Dear colleague,

Your GdCo wafer carries a composition gradient, which poses a question of response. Start at a site with Gd fraction $x_0=$ 0.16. What happens to the frequency of the exchange mode, in sign and size, under each of these changes, made one at a time from that site?

1. The Gd fraction rises to 0.17.
2. It rises to the point where the net magnetisation vanishes.
3. It rises to 0.24.
4. The composition stays, but the intersublattice coupling constant rises by 10 %.

**The result we need**

Let 1 denote Co and 2 denote Gd. I use SI units, positive gyromagnetic ratios $\gamma_i=g_i\mu_B/\hbar$ and the energy density $\mu_0\lambda\,\mathbf M_1\cdot\mathbf M_2$, with dimensionless $\lambda>0$. Each sublattice is uniform. Anisotropy, applied and demagnetising fields and damping are set to zero. The field on each sublattice is then $-\mu_0\lambda$ times the other magnetisation, and $\dot{\mathbf M}_i=-\gamma_i\mathbf M_i\times\mathbf B_i$ gives

$$\dot{\mathbf M}_1=\mu_0\lambda\gamma_1\,\mathbf M_1\times\mathbf M_2,\qquad \dot{\mathbf M}_2=\mu_0\lambda\gamma_2\,\mathbf M_2\times\mathbf M_1 .$$

Divide each equation by its $\gamma_i$ and add. The right-hand sides cancel, so the vector $\mathbf A=\mathbf M_1/\gamma_1+\mathbf M_2/\gamma_2$ is constant. It is the total angular momentum density up to a sign. Substituting $\mathbf M_2=\gamma_2(\mathbf A-\mathbf M_1/\gamma_1)$ in the first equation, and the corresponding expression for $\mathbf M_1$ in the second, yields

$$\dot{\mathbf M}_i=\mu_0\lambda\gamma_1\gamma_2\,\mathbf M_i\times\mathbf A .$$

Both sublattices precess about $\mathbf A$ at the same rate. For small deviations from the antiparallel state, $|\mathbf A|$ tends to $|M_1/\gamma_1-M_2/\gamma_2|$, where $M_i$ are magnitudes. Hence

$$\omega=\mu_0\lambda\gamma_1\gamma_2\left|\frac{M_1}{\gamma_1}-\frac{M_2}{\gamma_2}\right| .$$

This is the Kaplan–Kittel exchange mode. The other mode turns both sublattices rigidly together. They stay antiparallel, the torque $\mathbf M_1\times\mathbf M_2$ stays zero, and the frequency is zero.

**A model of the wafer**

Let the atomic density $n$ and the mean moments $m_i$ per atom, in units of $\mu_B$, be independent of $x$. Then $M_1=n(1-x)m_1\mu_B$ and $M_2=nxm_2\mu_B$, so that $f=\omega/2\pi$ is

$$f(x)=\frac{\mu_0\lambda n\mu_B^2}{2\pi\hbar}\,\bigl|g_2m_1(1-x)-g_1m_2x\bigr| .$$

The expression between the bars is linear in $x$ and vanishes at angular-momentum compensation,

$$x_A=\frac{g_2m_1}{g_2m_1+g_1m_2}.$$

So $f$ is proportional to the distance $|x-x_A|$: a V with its tip at zero.

I assume the following parameters, so the numbers below belong to this model and not to your film:

- moments $m_1=$ 1.6 and $m_2=$ 6
- $g$ factors $g_1=$ 2.2 and $g_2=$ 2.0
- density $n=$ 6 × 10²⁸ m⁻³
- coupling $\lambda=$ 100, raised to 110 in change 4

They place $x_A$ at 0.1951, a distance of 0.0351 above your starting site.

**Prediction by reasoning**

*Change 1.* At the start, Co holds the larger angular momentum. Replacing Co by Gd shrinks the larger term and enlarges the smaller one. The new site still lies below $x_A$, so the mode softens. The step covers 28.5 % of the distance to the tip, and the frequency must fall by that share.

*Change 2.* Equal magnetisations require $x_M=m_1/(m_1+m_2)$, which is 0.2105. Since $g_1>g_2$, equal magnetisations leave Gd with the larger angular momentum: we have passed the tip. The mode therefore has a nonzero frequency although the net magnetisation is zero. The new distance, 0.0154, is smaller than the old one, so the frequency is still below its starting value.

*Change 3.* The starting frequency returns at the mirror composition $2x_A-x_0=$ 0.2302. The new site lies beyond it, so here adding Gd raises the frequency.

*Change 4.* The coupling multiplies the whole V and leaves its tip in place. The frequency rises by the same percentage as $\lambda$.

In changes 2 and 3, $\mathbf A$ has reversed relative to the Co magnetisation. Seen along that magnetisation, the precession has reversed its sense too.

**Prediction by calculation**

The formula for $f(x)$ gives 0.564 THz at the starting site. The changes then follow:

| Change | New $f$ (THz) | Shift (THz) | Relative shift (%) |
|---|---:|---:|---:|
| 1: $x=$ 0.17 | 0.403 | −0.161 | −28.5 |
| 2: $x=x_M$ | 0.247 | −0.316 | −56.1 |
| 3: $x=$ 0.24 | 0.720 | 0.157 | 27.8 |
| 4: $\lambda=$ 110 | 0.620 | 0.0564 | 10 |

The signs agree with the reasoning. Three changes all add Gd, yet two lower the frequency and one raises it: what decides is whether the site ends nearer to $x_A$ or farther from it than it began.

Which compositions put the mode below its starting frequency, and which put it above? The plot shows $f(x)$ for $\lambda=$ 100 and $\lambda=$ 110, with the moments, $g$ factors and density held at their assumed values. At the lower coupling, the curve runs below the starting frequency from $x_0$ to the mirror composition 0.2302 and above it outside that interval, while the higher coupling steepens both arms and leaves the tip in place.

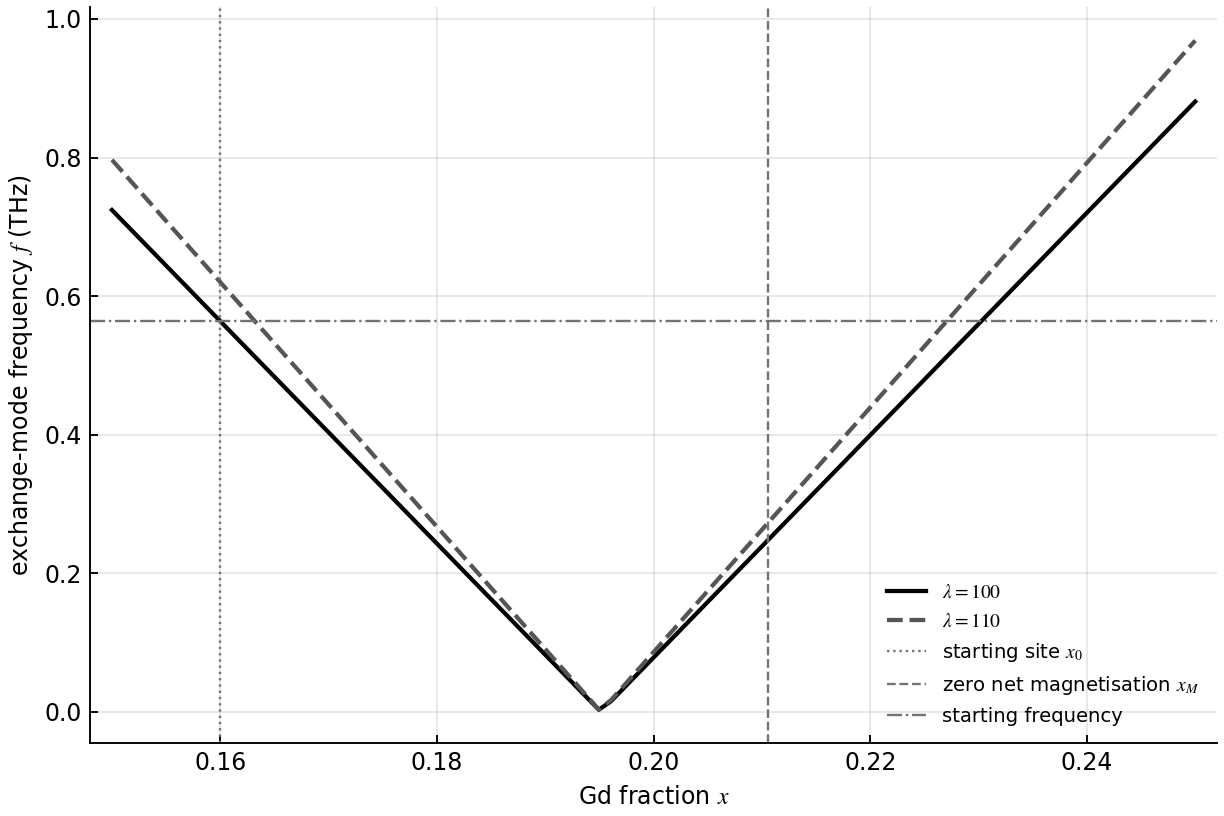

